Anisotropy of the two-dimensional Rashba ferromagnet

Spin–orbit coupling can make the energy of a spin-polarised electron gas depend on the direction of its polarisation. For a parabolic band with Rashba coupling the dependence follows from two competing effects: a displacement of the Fermi sea and a mixing of the two spin states. Their sum is derived here to second order in the coupling, first with one spin band occupied and then with two.

1. Premises and conventions

Non-interacting electrons of effective mass m occupy one subband in the xy plane at zero temperature. Their number per area, n, is fixed. Each electron has the Hamiltonian

H = Ak² + α(σ_x k_y − σ_y k_x) − J **m**·σ,  A = ħ²/(2m).  (1)

Here **k** = (k_x, k_y) is the wave vector, σ is the vector of Pauli matrices, α is the Rashba parameter, and **m** is a unit vector. The exchange energy J > 0 has the same magnitude for every direction of **m**. At α = 0 the majority band, with spin along **m**, starts at −J, and the minority band starts at +J. The splitting is therefore 2J.

The Rashba energy is defined as

E_R = mα²/(2ħ²) = (α/2)²/A.  (2)

The coupling is weak: energies are expanded in α at fixed n and J, and terms through α² are kept.

A joint rotation of **k** and σ about z leaves the Rashba term unchanged, because this term is α times the z component of σ × **k**. After summation over **k**, the total energy can depend on the polar angle θ of **m** but not on its azimuth. It is therefore sufficient to take **m** = (sin θ, 0, cos θ).

2. The two bands

The spin-dependent part of H is **b**·σ, with

**b** = (αk_y − J sin θ, −αk_x, −J cos θ).  (3)

Since (**b**·σ)² = |**b**|² and **b**·σ has zero trace, its eigenvalues are ±|**b**|. Squaring the components gives

|**b**|² = J² − 2Jαk_y sin θ + α²k².  (4)

Let ν = +1 denote the majority band and ν = −1 the minority band. Their energies are E_ν = Ak² − ν|**b**|. To expand the square root, write |**b**| = J√(1 + u) with u = −2αk_y sin θ/J + α²k²/J², and use √(1 + u) = 1 + u/2 − u²/8 + … . The terms in α² are α²k²/(2J) from u/2 and −α²k_y² sin²θ/(2J) from −u²/8. Hence

|**b**| = J − αk_y sin θ + α²(k_x² + k_y² cos²θ)/(2J) + O(α³).  (5)

The linear term contains the component of the Rashba field α(k_y, −k_x, 0) along **m**. The quadratic term contains the squared component perpendicular to **m**, which mixes the two spin states across the gap 2J.

Through second order each band is a quadratic form,

E_ν = −νJ + A_x k_x² + A_y k_y² + Bk_y,  (6)

with

A_x = A − να²/(2J),  A_y = A − να² cos²θ/(2J),  B = να sin θ.  (7)

3. Energy of one filled elliptical sea

Let band ν contain n_ν electrons per area. For sufficiently small α both A_x and A_y are positive. Completing the square in (6) gives

E_ν = −νJ − (B/2)²/A_y + A_x k_x² + A_y(k_y + B/(2A_y))².  (8)

The occupied states fill an ellipse centred at k_y = −B/(2A_y). Let w be the energy of its boundary above the band minimum. Its semi-axes are √(w/A_x) and √(w/A_y), so its area is πw/√(A_x A_y). Each band has one state per (2π)² of wave-vector area per unit sample area, and therefore

n_ν = w/(4π√(A_x A_y)),  w = 4πn_ν√(A_x A_y).  (9)

If the ellipse is scaled to a unit disc of radius coordinate r, the energy above the minimum is wr². Its mean over the disc is (1/π)∫₀¹ wr²·2πr dr = w/2. The energy per area of the band is thus

U_ν = n_ν[−νJ − (α/2)² sin²θ/A_y + 2πn_ν√(A_x A_y)].  (10)

This expression includes both the displacement and the deformation of the sea at fixed n_ν.

The two θ-dependent terms are now expanded. In the first, A_y may be replaced by A, since the correction is of order α⁴. In the second,

√(A_x A_y) = A − (να²/J)(1 + cos²θ)/4 + O(α⁴).  (11)

Expressing α² through E_R by (2) gives

U_ν = −νJn_ν + 2πAn_ν² − n_νE_R sin²θ − ν(2πAE_R/J)n_ν²(1 + cos²θ) + O(α⁴).  (12)

The third term is the gain from displacing the sea. It has the same sign in both bands because B enters squared. The fourth term is the mixing energy. It has opposite signs in the two bands because mixing pushes them apart.

The terms omitted from (5) do not alter the coefficient of α² in (12). To see this, let R be the omitted part of the band energy, S₀ the sea of the quadratic band, and S the sea of the full band with the same n_ν. Each sea minimises the energy of its own band at fixed area. The change of total energy caused by R therefore lies between the integral of R over S and the integral of R over S₀, each divided by (2π)². The leading part of R is α³ times a homogeneous cubic polynomial in **k**, whose integral over a centred disc vanishes by symmetry under **k** → −**k**. Both seas differ from that disc by O(α), so the change is O(α⁴).

4. One occupied band

Suppose that the majority band alone is occupied, so that n₊ = n and n₋ = 0. At α = 0 its Fermi energy, measured from its own bottom, is

ε_F = 4πAn = 2πħ²n/m.  (13)

The minority band remains empty for sufficiently small α if ε_F < 2J. Since 2πAn/J = ε_F/(2J), equation (12) gives

E(θ) = E₀ − nE_R sin²θ − nE_R(ε_F/2J)(1 + cos²θ),  (14)

where E(θ) is the total energy per area and E₀ does not depend on θ. Writing 1 + cos²θ = 2 − sin²θ yields

E(θ) = E(0) − K sin²θ,  K = nE_R(1 − ε_F/(2J)).  (15)

In particular,

E(z) − E(x) = K = nE_R(1 − ε_F/(2J)) > 0.  (16)

The energy is lowest for **m** in the plane, and z is the hard axis. Displacement favours the plane, since the component of the Rashba field along **m** shifts the sea when **m** lies there. Mixing favours the normal, since for **m** along z the whole Rashba field is perpendicular to **m**. For ε_F < 2J the displacement gain is the larger of the two.

The density at which ε_F reaches 2J is

n_c = J/(2πA) = mJ/(πħ²).  (17)

In terms of it, K = E_R n(1 − n/n_c). Setting dK/dn = E_R(1 − 2n/n_c) to zero shows that the anisotropy is largest at n = n_c/2, where K = n_cE_R/4.

5. Two occupied bands

For n > n_c both bands are occupied at α = 0. Equality of their Fermi levels requires

4πAn₊ − J = 4πAn₋ + J,  n₊ − n₋ = J/(2πA) = n_c.  (18)

The Rashba term may transfer electrons between the bands while n = n₊ + n₋ stays fixed. At α = 0 the total energy, as a function of n₊, has a minimum with positive curvature 8πA. A perturbation of order α² moves this minimum by O(α²) and changes the energy through that movement by O(α⁴). The second-order energy may therefore be evaluated with the densities of (18).

Adding (12) for the two bands and collecting the coefficient of sin²θ gives

E(θ) − E(0) = −E_R sin²θ [n₊ + n₋ − (2πA/J)(n₊² − n₋²)].  (19)

By (18),

(2πA/J)(n₊² − n₋²) = (2πA/J)(n₊ − n₋)(n₊ + n₋) = n.  (20)

The bracket in (19) vanishes, and

E(z) − E(x) = 0 + O(α⁴) for n > n_c.  (21)

The displacement gain and the difference in mixing energy cancel at second order for every density above n_c. The one-band result (16) goes to zero as n approaches n_c from below, so the second-order anisotropy joins continuously at the threshold.

The plot below shows the second-order displacement and mixing contributions to E(z) − E(x), together with their sum, as the density varies at fixed m, J and α. Below n_c the mixing term is the smaller in magnitude, and the sum is a positive arch with its maximum at n_c/2. Above n_c the two contributions are equal and opposite, and the sum stays at zero.

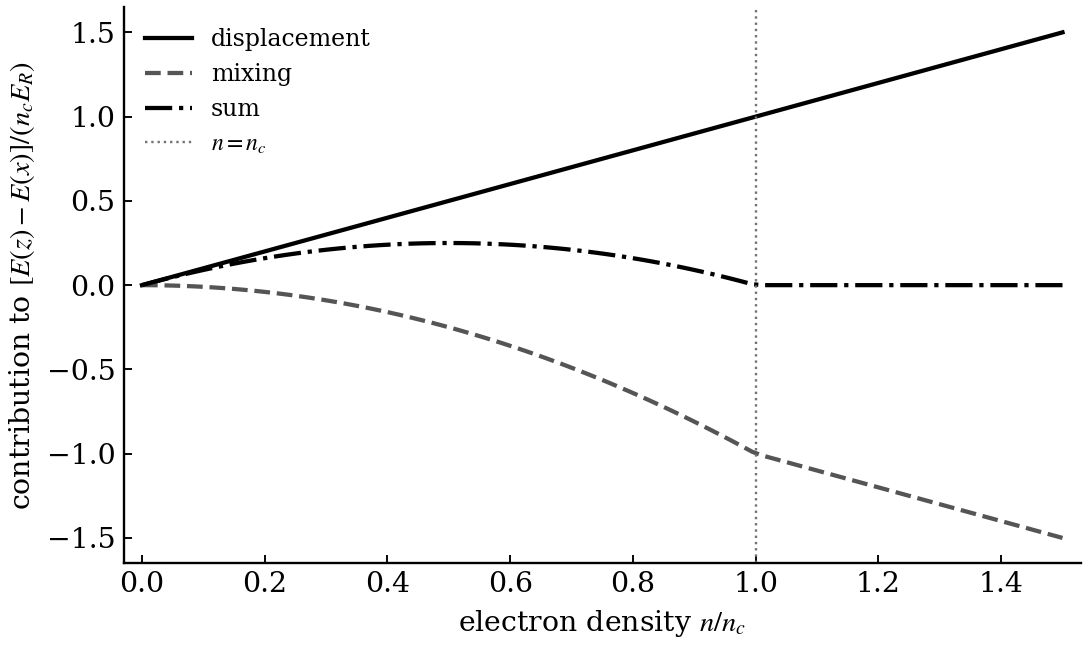

6. Illustration: an asymmetric (Cd,Mn)Te quantum well

Consider a model of an asymmetric (Cd,Mn)Te quantum well with one conduction subband. The manganese spins are represented by the exchange field −J **m**·σ, and the asymmetry of the well by α. The following parameters are assumed: effective mass 0.1 m_e, with m_e the free-electron mass; exchange energy J = 5 meV; Rashba parameter α = 3 meV nm; and electron density n = 10¹¹ cm⁻². The results describe the conduction-electron contribution in this model.

Equation (17) gives n_c = 2.09 × 10¹¹ cm⁻², which exceeds n. Equation (13) gives ε_F = 4.79 meV, below the splitting 2J = 10.0 meV. One band is therefore occupied at α = 0, and (16) applies.

The Fermi wave vector is k_F = √(4πn) = 0.112 nm⁻¹, so the expansion parameter is αk_F/J = 0.0673. The Rashba energy from (2) is

E_R = 0.00591 meV.

The factor 1 − ε_F/(2J) equals 0.521. The anisotropy per electron and per area follows as

K/n = 0.00308 meV,  K = 4.93 × 10⁻¹⁰ J m⁻².

The positive sign makes the well plane the easy plane of this electronic contribution.

The value can be checked without expanding the square root. Measure energies in units of ε_F and wave vectors in units of k_F, and set j = J/ε_F and a = αk_F/ε_F. For **m** along z the majority energy is

f_z = r² − √(j² + a²r²).

It increases with r because 2E_R < J, so the sea is the centred unit disc. The minority band stays empty, since its energies are at least J while the filled majority states lie below ε_F − J < J. For **m** along x, take as a trial sea the unit disc displaced by −a/2 along y, with q_x = r cos φ and q_y = r sin φ − a/2. The majority energy there is

f_x = q_x² + q_y² − √(j² − 2jaq_y + a²(q_x² + q_y²)).

A trial sea cannot have less energy than the ground state. Hence

[E(z) − E(x)]/n ≥ (ε_F/π) ∫₀^{2π} dφ ∫₀¹ (f_z − f_x) r dr = 0.00308 meV.

This lower bound is positive and differs from K/n in (16) by 0.061 percent. The in-plane preference of the model well therefore holds with the full square-root dispersion.